\paragraph{Premises and notation.}
Identical classical particles in three dimensions interact through a stable, radial pair potential $\phi(r)$ that does not depend on the density. The temperature is $T$, $\beta=1/k_BT$, and the Mayer function $f=e^{-\beta\phi}-1$ is absolutely integrable. The fluid is a single homogeneous, isotropic phase of density $\rho_b$. Its pair density is $\rho_b^2g(r)$, and $h=g-1$. Sums over states are taken in a periodic box whose volume then tends to infinity, and correlations are assumed to decay fast enough for their integrals to converge. For radial functions, $\int u$ means $\int u(r)\,d^3r$, and $u*v$ is the three-dimensional convolution.

\paragraph{Problem 1. At which chemical potential does a fixed particle become an external field?}
Fix one particle at the origin, so that the others feel $V(\mathbf r)=\phi(r)$, and find their density $\rho(\mathbf r|\phi)$.

\emph{Solution.} Let $z=e^{\beta\mu}/\Lambda^3$, with chemical potential $\mu$ and thermal wavelength $\Lambda$, and let $U_N$ be the sum of the pair energies of $N$ particles. The grand partition function is
\begin{equation}
\Xi[V]=\sum_{N=0}^\infty\frac{z^N}{N!}\int e^{-\beta U_N-\beta\sum_iV(\mathbf r_i)}\,d^{3N}r .
\label{eq:xi}
\end{equation}
The $n$-particle density follows by holding $n$ positions fixed, replacing $N!$ by $(N-n)!$ and dividing by $\Xi$. Take $V=0$ and put one particle at the origin. The energy splits as $U_N=U_M+\sum_{i=1}^M\phi(r_i)$, where $M=N-1$ counts the others. For $n=1$ the factorial is $M!$, and the sum is, term by term, $z\,\Xi[\phi]$:
\begin{equation}
\rho_b=z\,\frac{\Xi[\phi]}{\Xi[0]} .
\label{eq:one}
\end{equation}
For $n=2$ the factorial is $(M-1)!$, which belongs to the one-particle density of $M$ particles in the field $\phi$. Hence $\rho_b^2g(r)=z\,\Xi[\phi]\,\rho(\mathbf r|\phi)/\Xi[0]$. Division by \eqref{eq:one} gives the Percus identity
\begin{equation}
\rho(\mathbf r|\phi)=\rho_b\,g(r).
\label{eq:percus}
\end{equation}
The same $z$ stands on both sides, so the profile is taken at the $\mu$ and $T$ of the bulk. The fixed particle is not counted in it. No step required $\phi$ to be weak.

\paragraph{Problem 2. How many particles does the fixed one displace?}
Relate $\int h$ to the isothermal compressibility $\kappa_T=\rho_b^{-1}(\partial\rho_b/\partial P)_T$, where $P$ is the pressure.

\emph{Solution.} By \eqref{eq:xi}, $\partial\ln\Xi/\partial(\beta\mu)$ is the mean particle number. Take the logarithm of \eqref{eq:one}, differentiate, and use \eqref{eq:percus}:
\begin{equation}
\frac{\partial\ln\rho_b}{\partial(\beta\mu)}=1+\langle N\rangle_\phi-\langle N\rangle_0=1+\rho_b\int h .
\end{equation}
The Gibbs--Duhem relation at fixed $T$, $dP=\rho_b\,d\mu$, turns the left side into $\rho_bk_BT\kappa_T$. Thus
\begin{equation}
\int h(r)\,d^3r=k_BT\kappa_T-\frac1{\rho_b} .
\label{eq:sum}
\end{equation}
The quantity $\rho_b\int h$ is the change in the mean number of mobile particles, and the term $-1/\rho_b$ comes from the factor $z$ of the fixed one. The open ensemble matters here. In a closed box of $N$ particles, $\rho_bg$ integrates to $N-1$, so that $\rho_b\int h=-1$ whatever the potential.

\paragraph{Problem 3. Why does the second derivative of the free energy obey the Ornstein--Zernike equation?}
Derive the Euler--Lagrange equation and linearise it about the bulk.

\emph{Solution.} By the variational principle of density functional theory, the equilibrium profile minimises
\begin{equation}
\Omega[\rho]=k_BT\int\rho\,[\ln(\rho\Lambda^3)-1]\,d^3r+F_{\rm ex}[\rho]+\int(V-\mu)\rho\,d^3r ,
\end{equation}
where the excess free energy $F_{\rm ex}$ is the same functional for every $V$. Assume that it has three continuous functional derivatives, and define
\begin{equation}
c^{(n)}(\mathbf r_1,\dots,\mathbf r_n;[\rho])=-\beta\,\frac{\delta^nF_{\rm ex}}{\delta\rho(\mathbf r_1)\cdots\delta\rho(\mathbf r_n)} .
\end{equation}
In the bulk, $c^{(1)}$ is a constant $c_b^{(1)}$, and $c^{(2)}$ is the direct correlation function $c(|\mathbf r_1-\mathbf r_2|)$. Stationarity gives $\rho=z\exp(-\beta V+c^{(1)})$. Dividing by its bulk form at the same $\mu$ removes $z$:
\begin{equation}
\rho(\mathbf r)=\rho_b\exp\!\left[-\beta V(\mathbf r)+c^{(1)}(\mathbf r;[\rho])-c_b^{(1)}\right].
\label{eq:el}
\end{equation}
For an infinitesimal field $\psi=-\beta V$ this reads $\delta\rho/\rho_b-c*\delta\rho=\psi$. Differentiating \eqref{eq:xi} twice shows that the response to $\psi$ is the covariance of the microscopic density, so $\delta\rho=\rho_b\psi+\rho_b^2\,h*\psi$. Insert the second relation into the first. Since $\psi$ is arbitrary,
\begin{equation}
h=c+\rho_b\,c*h .
\label{eq:oz}
\end{equation}
The function $h$ therefore has two roles. In \eqref{eq:oz} it describes the linear response to a weak field, and in \eqref{eq:percus} the full response to the particular field $\phi$.

\paragraph{Problem 4. Where do $h-c$ and the bridge function come from?}
Set $V=\phi$ in \eqref{eq:el} and separate the part of the exponent that is linear in the density change.

\emph{Solution.} By \eqref{eq:percus} the density change is $\Delta\rho=\rho_bh$. Follow the straight path $\rho_s=\rho_b+s\,\Delta\rho$, with $0\le s\le1$, on which the density is non-negative. Taylor's theorem in $s$, with the remainder in integral form, gives
\begin{equation}
c^{(1)}(\mathbf r;[\rho_bg])-c_b^{(1)}=\rho_b\,(c*h)(r)+B(r),
\end{equation}
\begin{equation}
B(r)=\rho_b^2\int_0^1\!ds\,(1-s)\iint c^{(3)}(\mathbf r,\mathbf r',\mathbf r'';[\rho_s])\,h(r')\,h(r'')\,d^3r'\,d^3r'' .
\label{eq:bridge}
\end{equation}
This defines the bridge function $B$, sign included, without requiring an infinite series to converge. Because the $h$ of the profile is also the $h$ of \eqref{eq:oz}, the linear term equals $h-c$. The Euler--Lagrange equation becomes
\begin{equation}
g=\exp(-\beta\phi+h-c+B).
\label{eq:closure}
\end{equation}
The potential of mean force, $-k_BT\ln g$, thus consists of the bare potential, a term linear in the displaced density, and a remainder that carries all the nonlinear dependence of $c^{(1)}$ on that density.

\paragraph{Problem 5. What is approximated in the hypernetted-chain (HNC) closure?}
Truncate $F_{\rm ex}$ at second order about the bulk and obtain a closed set of equations.

\emph{Solution.} The truncated functional is
\begin{equation}
\beta F_{\rm ex}[\rho]\simeq\beta F_{\rm ex}[\rho_b]-c_b^{(1)}\int\Delta\rho\,d^3r-\frac12\int\Delta\rho\,(c*\Delta\rho)\,d^3r .
\label{eq:quad}
\end{equation}
Its third derivative vanishes, so \eqref{eq:bridge} gives $B=0$, and the profile obeys $g=\exp(-\beta\phi+\rho_b\,c*h)$. At this stage the kernel $c$ is still an input. A second step closes the problem: the $h$ of the profile is required to satisfy \eqref{eq:oz} with that same kernel. Then
\begin{equation}
g=e^{-\beta\phi+\gamma},\qquad \gamma\equiv h-c=\rho_b\,c*h .
\label{eq:hnc}
\end{equation}
These are the HNC equations, two relations for the two unknown functions $h$ and $c$.

The ideal-gas part of the functional has not been expanded. Truncating it at second order too would replace $\ln g$ by $h$ and give $h=-\beta\phi+\rho_b\,c*h$, that is, $c=-\beta\phi$. Keeping the logarithm makes $g$ non-negative and makes it vanish inside a hard core.

\paragraph{Problem 6. When is the sum rule a test?}
Turn \eqref{eq:sum} into a comparison of two quantities computed from one approximate $g$.

\emph{Solution.} If $\kappa_T$ is defined by \eqref{eq:sum}, the equation tests nothing, so a second source for the pressure is needed. The virial theorem for pair forces supplies it. With $y=g\,e^{\beta\phi}$, which is $e^\gamma$ in HNC, and $-\beta\phi'g=f'y$,
\begin{equation}
\beta P_v=\rho_b+\frac{\rho_b^2}{6}\int rf'(r)\,y(r)\,d^3r .
\label{eq:vir}
\end{equation}
At a hard core $f'$ contains a delta function. Integrating \eqref{eq:oz} over space gives $(1-\rho_b\int c)(1+\rho_b\int h)=1$. Define two reduced inverse compressibilities,
\begin{equation}
\chi_c=1-\rho_b\int c=\frac1{1+\rho_b\int h},\qquad
\chi_v=\beta\,\frac{\partial P_v}{\partial\rho_b}.
\label{eq:chi}
\end{equation}
With $\kappa_T$ taken from $P_v$, the left side of \eqref{eq:sum} exceeds the right side by
\begin{equation}
\Delta=\frac1{\rho_b}\left(\frac1{\chi_c}-\frac1{\chi_v}\right)=\frac{\chi_v-\chi_c}{\rho_b\,\chi_c\chi_v}.
\label{eq:defect}
\end{equation}
For the $g$ that follows from \eqref{eq:xi}, Problem 2 proves $\Delta=0$. That proof used one partition function for all densities, whereas \eqref{eq:quad} is built anew at each $\rho_b$. For HNC, $\Delta$ has to be calculated.

\paragraph{Problem 7. At which order in the density does HNC fail the test?}
Assume that the solution of \eqref{eq:hnc} has a power series in $\rho_b$, and find $\chi_c$ and $\chi_v$ through $\rho_b^3$.

\emph{Solution.} A subscript $k$ marks the coefficient of $\rho_b^k$. Write the closure as $h=(1+f)e^\gamma-1$, with $c=h-\gamma$. At zero density $h_0=c_0=f$. The convolution in \eqref{eq:hnc} then gives $\gamma_1=f*f\equiv t$, so that $h_1=(1+f)t$ and $c_1=ft$. At the next order $\gamma_2=c_1*f+f*h_1$, and
\begin{equation}
\gamma_2=f*(t+2ft),\qquad y_2=\gamma_2+\tfrac12t^2,\qquad c_2=fy_2+\tfrac12t^2 .
\label{eq:second}
\end{equation}
Four integrals occur, labelled by their number of factors $f$:
\begin{equation}
J_1=\int f,\qquad J_3=\int ft,\qquad J_4=\int t^2,\qquad J_5=\int ft^2 .
\label{eq:J}
\end{equation}
For radial functions a convolution can be moved across an integral: $\int u\,(f*v)=\int(f*u)\,v$. Hence $\int f\gamma_2=J_4+2J_5$ and $\int c_2=\frac32J_4+\frac52J_5$, which gives
\begin{equation}
\chi_c=1-J_1\rho_b-J_3\rho_b^2-\left(\tfrac32J_4+\tfrac52J_5\right)\rho_b^3+O(\rho_b^4).
\label{eq:chic}
\end{equation}

The virial integrals contain $\dot f\equiv rf'$, which is the derivative of $f(\lambda r)$ with respect to $\lambda$ at $\lambda=1$. When every $f(r)$ is replaced by $f(\lambda r)$, an integral over $m$ positions is multiplied by $\lambda^{-3m}$. Here $m=1$ for $J_1$, $m=2$ for $J_3$, and $m=3$ for $J_4$ and $J_5$. Differentiating each integral factor by factor gives
\begin{equation}
\begin{aligned}
\int\dot f&=-3J_1, & 3\int\dot f\,t&=-6J_3,\\
4\int\dot f\,(f*t)&=-9J_4, & \int\dot f\,[t^2+4f*(ft)]&=-9J_5 .
\end{aligned}
\end{equation}
By \eqref{eq:second}, $y_2$ is $f*t$ plus half the last square bracket, so $\int\dot f\,y_2=-\frac94J_4-\frac92J_5$. Insert $y=1+\rho_bt+\rho_b^2y_2$ into \eqref{eq:vir} and differentiate with respect to $\rho_b$:
\begin{equation}
\chi_v=1-J_1\rho_b-J_3\rho_b^2-\left(\tfrac32J_4+3J_5\right)\rho_b^3+O(\rho_b^4).
\label{eq:chiv}
\end{equation}
The two routes agree through $\rho_b^2$. At the next order,
\begin{equation}
\chi_v-\chi_c=-\tfrac12J_5\rho_b^3+O(\rho_b^4),\qquad \Delta=-\tfrac12J_5\rho_b^2+O(\rho_b^3).
\label{eq:gap}
\end{equation}
If $\phi>0$ at all distances, then $f<0$, $t>0$ and $J_5<0$. At sufficiently low density the virial route then gives the smaller compressibility.

\paragraph{Problem 8. What does the failure measure?}
Find the leading term of $B$ and show that it restores the sum rule at this order.

\emph{Solution.} The Mayer expansion of the functional, with $\rho_i=\rho(\mathbf r_i)$ and $f_{ij}=f(|\mathbf r_i-\mathbf r_j|)$, begins
\begin{equation}
\beta F_{\rm ex}=-\frac12\int\rho_1\rho_2f_{12}\,d^6r-\frac16\int\rho_1\rho_2\rho_3f_{12}f_{13}f_{23}\,d^9r+\dots
\end{equation}
Thus $c^{(3)}=f_{12}f_{13}f_{23}$ at zero density. In \eqref{eq:bridge}, $h$ becomes $f$ and the integral over $s$ gives $\frac12$. Therefore $B=\rho_b^2b+O(\rho_b^3)$, with
\begin{equation}
b(r_1)=\frac12\iint f_{12}f_{13}f_{23}\,f(r_2)f(r_3)\,d^3r_2\,d^3r_3 .
\end{equation}
Integration over $\mathbf r_1$ turns $f_{12}f_{13}$ into $t(r_{23})$. Integration at fixed $\mathbf r_2-\mathbf r_3$ turns $f(r_2)f(r_3)$ into a second factor $t(r_{23})$. Hence $\int b=\frac12J_5$.

Define $J_6=2\int fb$, in which all six pairs among four points carry a factor $f$. The six factors are equivalent, so the scaling argument gives $12\int\dot f\,b=-9J_6$. The coefficient $\gamma_2$ is built from lower orders and is unchanged by $b$. Restoring $B$ in \eqref{eq:closure} therefore adds $b$ to $y_2$ and $(1+f)b$ to $c_2$. The coefficient of $\rho_b^3$ changes by $-\frac12(J_5+J_6)$ in $\chi_c$ and by $-\frac12J_6$ in $\chi_v$. Both become $-(\frac32J_4+3J_5+\frac12J_6)$, and the routes agree. Comparison with \eqref{eq:gap} yields
\begin{equation}
\Delta_{\rm HNC}=-\int B(r)\,d^3r+O(\rho_b^3).
\label{eq:meaning}
\end{equation}
To leading order, the defect in the sum rule is minus the volume integral of the discarded bridge function. The term $J_6$ drops out of the comparison, so the test does not detect this error, which the two HNC routes share.

\paragraph{Problem 9. Charged silica colloids with a Yukawa potential.}
Model the colloids as spheres of diameter $\sigma$ and charge $Ze$, with $e$ the elementary charge. Assume $\phi=\infty$ for $r<\sigma$ and, in SI units for $r\ge\sigma$,
\begin{equation}
\beta\phi(r)=A\,\frac{\sigma}{r}\,e^{-(r-\sigma)/\lambda_D},\qquad
A=\frac{Z^2l_B}{\sigma\,(1+\sigma/2\lambda_D)^2},\qquad
l_B=\frac{\beta e^2}{4\pi\varepsilon_0\varepsilon_r}.
\label{eq:yuk}
\end{equation}
The assumed parameters are $\sigma=100$ nm, $|Z|=300$, screening length $\lambda_D=25$ nm and solvent permittivity $\varepsilon_r=80$. Take $T=300$ K and a volume fraction $\pi\rho_b\sigma^3/6=0.005$. Find the HNC profile around a fixed sphere, with $\ln g$ taken through $\rho_b^2$, and apply the test.

\emph{Solution.} The solvent and the small ions enter through \eqref{eq:yuk}. Both $Z$ and $\lambda_D$ are held fixed when $\rho_b$ varies, as the premise of a density-independent potential requires. The pressure and compressibility are then the osmotic ones of this one-component model, and all the numbers below are the model's.

The parameters give $l_B=0.696$ nm, a contact value $A=69.6$ and $\rho_b\sigma^3=0.00955$. Using the distance $u=|\mathbf r-\mathbf r'|$ in place of the polar angle reduces each convolution to
\begin{equation}
(f*v)(r)=\frac{2\pi}{r}\int_0^\infty dr'\,r'f(r')\int_{|r-r'|}^{r+r'}du\,u\,v(u).
\end{equation}
Numerical integration gives $t$ and $\gamma_2$. By \eqref{eq:percus} and \eqref{eq:hnc}, the profile to the stated order is $\rho(r)/\rho_b=g=\exp(-\beta\phi+\rho_bt+\rho_b^2\gamma_2)$:
\begin{center}
\begin{tabular}{ccccc}
$r/\sigma$ & $\beta\phi$ & $\rho_bt$ & $\rho_b^2\gamma_2$ & $g$\\ \hline
$3/2$ & $6.282$ & $0.159$ & $0.014$ & $0.002$\\
$2$ & $0.638$ & $0.112$ & $0.006$ & $0.594$\\
$5/2$ & $0.069$ & $0.070$ & $0$ & $1.001$\\
$3$ & $0.008$ & $0.037$ & $-0.004$ & $1.026$\\
$7/2$ & $0.001$ & $0.015$ & $-0.005$ & $1.009$
\end{tabular}
\end{center}
At $r=3\sigma$ the density exceeds its bulk value although $\phi$ is repulsive. The cause is the positive term $\rho_bt$, which outweighs $\beta\phi$ there. One factor $f$ in $t$ is the deficit of spheres around the fixed one, and the other is the repulsion that the missing spheres would have exerted.

Over what range of distances does this indirect effect win? The plot compares the outer part of the HNC profile, with $\ln g$ taken through $\rho_b^2$ (points), with the bare Boltzmann factor $e^{-\beta\phi}$ (line), for $A=69.6$ and a volume fraction of 0.005. The bare factor approaches the bulk value from below, whereas the HNC profile crosses it near $r=5\sigma/2$ and forms a weak shell of excess density, which peaks near $3\sigma$ and has almost faded by $4\sigma$.

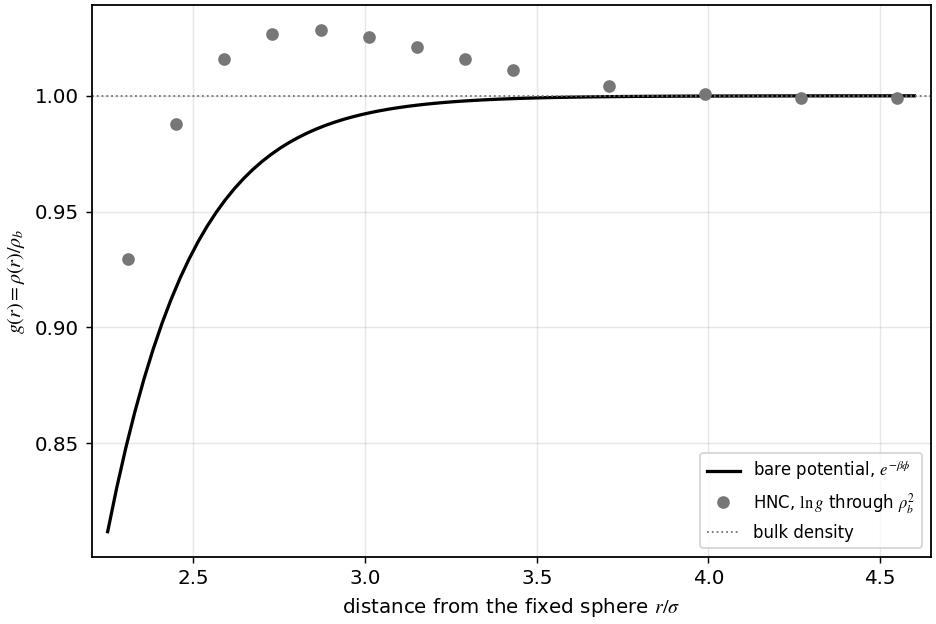

For the test, put $v_0=-J_1=37.3\,\sigma^3$. The other integrals in \eqref{eq:J} are $J_3=-0.416\,v_0^2$, $J_4=0.282\,v_0^3$ and $J_5=-0.190\,v_0^3$. With $x=\rho_bv_0=0.356$, equations \eqref{eq:chic} and \eqref{eq:chiv} take the form
\begin{equation}
\chi=1+x+0.416\,x^2+a\,x^3+O(x^4),
\end{equation}
where $a=0.052$ for $\chi_c$ and $a=0.147$ for $\chi_v$. Truncated after $x^3$, the series give $\chi_c=1.4111$ and $\chi_v=1.4154$. With these truncated values, the fixed sphere lowers the mean number of mobile spheres by $1-1/\chi_c=0.291$, and the two sides of \eqref{eq:sum} are
\begin{equation}
\int h\,d^3r=-30.51\,\sigma^3,\qquad k_BT\kappa_T-\frac1{\rho_b}=-30.73\,\sigma^3 .
\end{equation}
Their difference is $\Delta=0.22\,\sigma^3$, positive as $J_5<0$ requires. By \eqref{eq:defect} and \eqref{eq:gap}, multiplying it by $\chi_c\chi_v$ recovers the leading term $-\frac12J_5\rho_b^2$. By \eqref{eq:meaning}, the bridge function that the quadratic functional omits for these colloids therefore has, at order $\rho_b^2$, the volume integral
\begin{equation}
\int B\,d^3r=\tfrac12J_5\rho_b^2=-0.45\,\sigma^3 .
\end{equation}